# The kinked trial and the zero range of the delta well

**Student:** The trial function $e^{-k|x|}$ has no second derivative at the origin, and the Hamiltonian contains one. Why may I put it into the variational principle?

**Lecturer:** Because the principle uses the energy as a quadratic form, and the form needs one derivative. Take a nonrelativistic particle of mass $m$ on the whole line, with $\int|\psi|^2dx=1$ and Fourier transform $\phi(q)=(2\pi)^{-1/2}\int e^{-iqx}\psi\,dx$. Its kinetic energy is $T=(\hbar^2/2m)\int q^2|\phi|^2dq$.

Let $\psi$ be smooth on both sides of a point $x_0$, with a square-integrable derivative, and let it jump there by $\Delta=\psi(x_0^+)-\psi(x_0^-)$. Integration by parts on each side gives

$$iq\,\phi(q)=\chi(q)+\frac{\Delta\,e^{-iqx_0}}{\sqrt{2\pi}},$$

where $\chi$ is the transform of the piecewise derivative. Since $\chi$ is square-integrable and the last term has constant modulus, any jump makes $T$ infinite. At a kink $\Delta=0$, and Parseval's theorem gives

$$E[\psi]=\frac{\hbar^2}{2m}\int|\psi'|^2dx+\int V|\psi|^2dx. \tag{1}$$

The form domain consists of the normalizable functions that are integrals of a square-integrable derivative and have finite potential energy. On it, $E[\psi]$ is an upper bound to the ground-state energy. Continuity by itself is not sufficient: for $|x|^{1/2}e^{-k|x|}$ the integrand $|\psi'|^2$ behaves as $1/(4|x|)$ at the origin, and $T$ diverges.

**Student:** Then what does the kink give?

**Lecturer:** For $\psi_k=\sqrt{k}\,e^{-k|x|}$ with $k>0$ we have $\int|\psi_k'|^2dx=k^2$ and $\langle x^2\rangle=1/(2k^2)$. In the oscillator $V=m\omega^2x^2/2$ the energy is $\hbar^2k^2/2m+m\omega^2/(4k^2)$, whose minimum is $\hbar\omega/\sqrt2$, above the ground-state value $\hbar\omega/2$.

In the well $V=-g\,\delta(x)$ with $g>0$, the energy is $\hbar^2k^2/2m-gk$. Its minimum lies at $k=\kappa$ and equals $-E_b$, where

$$\kappa=\frac{mg}{\hbar^2},\qquad E_b=\frac{\hbar^2\kappa^2}{2m}=\frac{g\kappa}{2}=\frac{mg^2}{2\hbar^2}. \tag{2}$$

The Gaussian $(2b/\pi)^{1/4}e^{-bx^2}$ gives $\hbar^2b/2m-g\sqrt{2b/\pi}$. Its minimum, at $b=2\kappa^2/\pi$, is $-mg^2/(\pi\hbar^2)=-(2/\pi)E_b$.

**Student:** Both are upper bounds. Why should a third trial not beat $-E_b$?

**Lecturer:** Put $s^2=\int|\psi'|^2dx$. Integrate the derivative of $|\psi|^2$ from $-\infty$ to $x$ and from $x$ to $+\infty$, and take the difference. This gives $|\psi(x)|^2\le\int|\psi||\psi'|\,dy\le s$ at every $x$, the last step by the Cauchy–Schwarz inequality. Therefore

$$E[\psi]\ge\frac{\hbar^2s^2}{2m}-gs=\frac{\hbar^2}{2m}(s-\kappa)^2-E_b\ge-E_b. \tag{3}$$

The exponential reaches this lower bound, so it is the exact ground state of the delta well.

## Where the zero range enters

**Student:** That success looks arranged. You chose a well of zero width, and it rewards a function with a sharp peak. In a bounded potential the ground state has a continuous derivative, so the kink is gone as soon as the well has any width.

**Lecturer:** Then we drop that assumption. It entered at one step, where we replaced $\int V|\psi|^2dx$ by $-g|\psi(0)|^2$. Write instead $V=-g\,w(x)$, with a bounded profile $w\ge0$ of unit area that vanishes for $|x|>a$. The potential energy is now $-g$ times a weighted average of $|\psi|^2$. That average is still at most $s$, so (3) survives: spreading the well at fixed $g$ cannot lower the energy below $-E_b$.

To find how much it rises, take the square profile, $w=1/(2a)$ for $|x|<a$, and define

$$\lambda=\kappa a.$$

All expansions will be for $\lambda\ll1$ at fixed $g$ and $m$.

**Student:** The well is symmetric. If I expand $|\psi|^2$ about the origin, the linear term averages to zero, so the correction should be of order $a^2$.

**Lecturer:** That holds for the Gaussian. Its density averages to $|\psi(0)|^2(1-\tfrac23ba^2+\dots)$, and with $b=2\kappa^2/\pi$ its energy rises by

$$\Delta E_{\rm Gauss}=\frac{16}{3\pi^2}\,\lambda^2E_b+O(\lambda^4E_b). \tag{4}$$

The kinked density is $k(1-2k|x|+\dots)$, and $|x|$ does not average to zero. Its average over the well is $(1-e^{-2ka})/(2a)$. With $u=k/\kappa$, equation (1) becomes

$$\frac{E[\psi_k]}{E_b}=u^2-\frac{1-e^{-2u\lambda}}{\lambda}=u^2-2u+2u^2\lambda+O(\lambda^2). \tag{5}$$

The minimum satisfies $u=e^{-2u\lambda}$, so $u=1-2\lambda+O(\lambda^2)$. Because $u^2-2u$ is stationary at $u=1$, this readjustment changes the energy at order $\lambda^2$, and the best kinked trial gives

$$E_{\rm kink}=-E_b\left[1-2\lambda+O(\lambda^2)\right]. \tag{6}$$

## The first correction

**Student:** Then the correction is $2\lambda E_b$. It is the expectation value of the change in potential in the unperturbed state, which is first-order perturbation theory.

**Lecturer:** What we have shown is that the shift lies between zero and about $2\lambda E_b$. The first-order formula presupposes a fixed perturbation multiplied by a small coefficient, whereas our perturbation changes its shape with $a$. To settle the coefficient, solve the square well.

Write the energy as $E=-\hbar^2\gamma^2/2m$. The ground state is even and has no node, so it is proportional to $\cos(zx/a)$ inside, with $0<z<\pi/2$, and to $e^{-\gamma|x|}$ outside. The depth of the well is $g/(2a)$. Continuity of $\psi'/\psi$ at $x=a$ and the Schrödinger equation inside give

$$z\tan z=\gamma a,\qquad z^2+(\gamma a)^2=\lambda .$$

Eliminate $\gamma a$ from the second equation, and then use $\gamma/\kappa=\gamma a/\lambda$:

$$z=\sqrt\lambda\,\cos z,\qquad E=-E_b\left(\frac{\sin 2z}{2z}\right)^2. \tag{7}$$

The first of these has one root in the interval, because $z/\cos z$ rises monotonically from zero to infinity. For small $\lambda$ it gives $z^2=\lambda-\lambda^2+O(\lambda^3)$. The squared bracket is $1-\tfrac43z^2+\tfrac{32}{45}z^4+\dots$, so

$$E=-E_b\left[1-\frac43\lambda+\frac{92}{45}\lambda^2+O(\lambda^3)\right]. \tag{8}$$

The first correction to the zero-range energy is therefore

$$\Delta E^{(1)}=\frac43\,\kappa a\,E_b=\frac{2m^2g^3a}{3\hbar^4}. \tag{9}$$

It is linear in the width, and it is two thirds of the shift in (6).

**Student:** So the kinked trial misses at first order, even with the best $k$. Where does the remaining $\tfrac23\lambda E_b$ go?

**Lecturer:** Into rounding the kink. Keep $f=e^{-\kappa|x|}$ outside the well, and replace the peak by the parabola that matches its value and slope at $x=\pm a$:

$$f(x)=e^{-\lambda}\left[1+\frac\lambda2\left(1-\frac{x^2}{a^2}\right)\right],\qquad |x|<a.$$

The average of $f^2$ over the well is $e^{-2\lambda}S$, with $S=1+\tfrac23\lambda+\tfrac2{15}\lambda^2$. The integrals over the whole line are

$$\int f^2dx=\frac{e^{-2\lambda}}{\kappa}(1+2\lambda S),\qquad \int f'^2dx=\kappa\,e^{-2\lambda}\left(1+\tfrac23\lambda\right).$$

After normalization, (1) gives

$$\frac{E_{\rm round}}{E_b}=\frac{1+\tfrac23\lambda}{1+2\lambda S}-\frac{2S}{1+2\lambda S}. \tag{10}$$

To first order the kinetic term is $1-\tfrac43\lambda$ and the potential term is $-2+\tfrac83\lambda$. For the kinked trial with $k=\kappa$ they were $1$ and $-2+2\lambda$. Rounding thus saves $\tfrac43\lambda E_b$ of kinetic energy and costs $\tfrac23\lambda E_b$ of potential energy. The net gain is the missing $\tfrac23\lambda E_b$, and (10) agrees with (8) through first order.

**Student:** But near a minimum the energy is quadratic in the change of the function. You changed the function by a relative amount of order $\lambda$, over a short interval. How can the energy move at order $\lambda$?

**Lecturer:** It is quadratic in the sense of the form (1), which contains the derivative. To leading order the difference $\eta=\psi_\kappa-\sqrt\kappa f$ is

$$\eta(x)=\sqrt\kappa\,\frac\lambda2\left(1-\frac{|x|}{a}\right)^2$$

inside the well, and it vanishes outside. Hence

$$\int\eta^2dx=\frac{\lambda^3}{10},\qquad \frac{\hbar^2}{2m}\int\eta'^2dx=\frac23\lambda E_b .$$

The height of $\eta$ shrinks with $a$, but its slope stays of order $\kappa^{3/2}$, so the second integral is proportional to the width. It equals the first-order gap between (6) and (8). The derivative term that decides whether a trial is admissible also sets the size of this error.

**Student:** The linear law could still come from the sharp edges of your square well.

**Lecturer:** Return to a general profile $w$. The Schrödinger equation reads $-\psi''+\gamma^2\psi=2\kappa w\psi$. The decaying Green function of the operator on the left is $e^{-\gamma|x-y|}/(2\gamma)$, so

$$\psi(x)=\frac\kappa\gamma\int e^{-\gamma|x-y|}\,w(y)\,\psi(y)\,dy .$$

The ground state is positive, and $\gamma\le\kappa$ by (3). This equation then shows that $\psi$ varies across the well by a factor of at most $e^{2\lambda}$. Multiply it by $w(x)$, integrate over $x$, divide by $\int w\psi\,dx$ and expand the exponential. The leading term gives $\gamma=\kappa$. In the next term we may set $\gamma=\kappa$ and treat $\psi$ as constant, with an error of order $\lambda^2$. The result is $\gamma/\kappa=1-\kappa d+O(\lambda^2)$, or

$$E=-E_b\left[1-2\kappa d+O(\lambda^2)\right],\qquad d=\iint w(x)\,|x-y|\,w(y)\,dx\,dy. \tag{11}$$

The length $d$ is the mean distance between two points drawn independently from the profile. It is positive and scales with the width, whether the edges are sharp or smooth. For the square profile $d=2a/3$, which reproduces (9).

## The size in the delta model of hydrogen

**Student:** How much does this matter for the one-dimensional hydrogen atom?

**Lecturer:** Define that model by an electron, $m=m_e$, bound to a fixed centre with $g=e^2/(4\pi\varepsilon_0)$. Then $1/\kappa$ is the Bohr radius, $a_0$ = 52.9 pm, and $E_b$ is the Rydberg energy, 13.6 eV. At zero range the exponential gives −13.6 eV and the Gaussian gives −8.66 eV.

The model contains no width, so we take three assumed half-widths $a$ for a square well. The shifts that follow belong to this model. Each energy in the table is the rise $E+E_b$ above the zero-range value, in eV.

| Assumed $a$ (pm) | $\lambda=a/a_0$ | First correction (9) | Full solution (7) | Rounded trial (10) | Best kinked trial (5) |
|---|---|---|---|---|---|
| 0.001 | 1.89 × 10⁻⁵ | 3.43 × 10⁻⁴ | 3.43 × 10⁻⁴ | 3.43 × 10⁻⁴ | 5.14 × 10⁻⁴ |
| 1 | 0.0189 | 0.343 | 0.333 | 0.335 | 0.490 |
| 10 | 0.189 | 3.43 | 2.67 | 2.78 | 3.49 |

Both trials lie above the full solution, as the variational principle requires, and the rounded one lies closer. In the narrowest well the binding energy falls by a fraction 2.52 × 10⁻⁵. The kinked trial overstates that shift by a factor of 1.50, in agreement with the ratio $3/2$ of the coefficients in (6) and (8). The quadratic estimate (4) would have given a much smaller shift, 2.63 × 10⁻⁹ eV.

**Student:** And how far can I trust the first correction itself?

**Lecturer:** By (8), the next term has the opposite sign and is smaller by the factor $\tfrac{23}{15}\lambda$. At $a$ = 1 pm that factor is 2.9 percent, and direct comparison with (7) shows that (9) is too large by 2.9 percent. At $a$ = 10 pm it is too large by 28 percent.

So, for a nonrelativistic electron in a fixed square well of area $g$ and half-width $a\ll a_0$, the binding energy is $E_b(1-4a/3a_0)$ to first order. The kinked trial gives the limit $a\to0$ correctly. To get the coefficient of $a$ as well, the trial must be rounded over the width of the well.

The comparison of the coefficients in (6) and (8) becomes visible when we divide the rise $E+E_b$ by $\lambda E_b$ and plot it against the half-width $a$, with $m=m_e$ and $g=e^2/(4\pi\varepsilon_0)$ held fixed. As the well narrows, the rounded trial and the full solution approach the same value, $4/3$, while the best kinked trial approaches $2$. In wider wells all three curves fall below their limits, and both trials stay above the full solution.

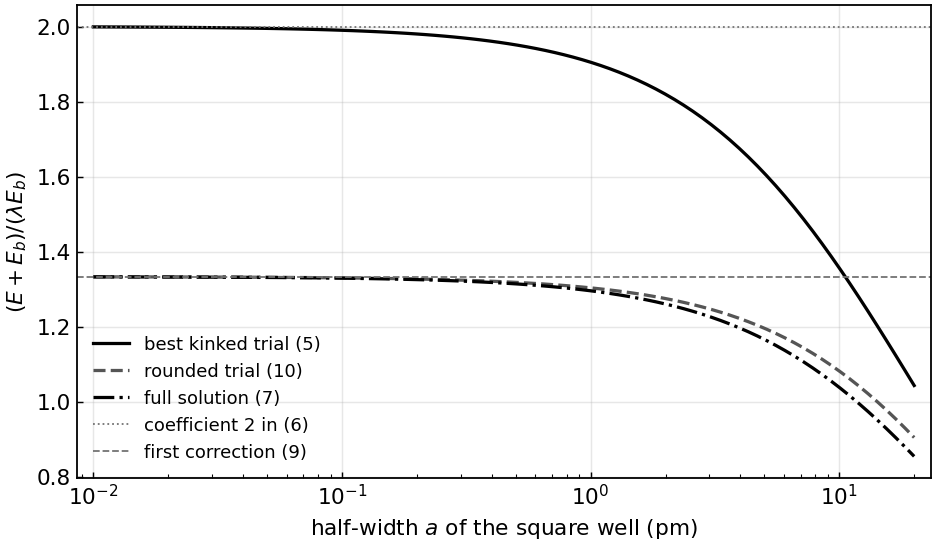

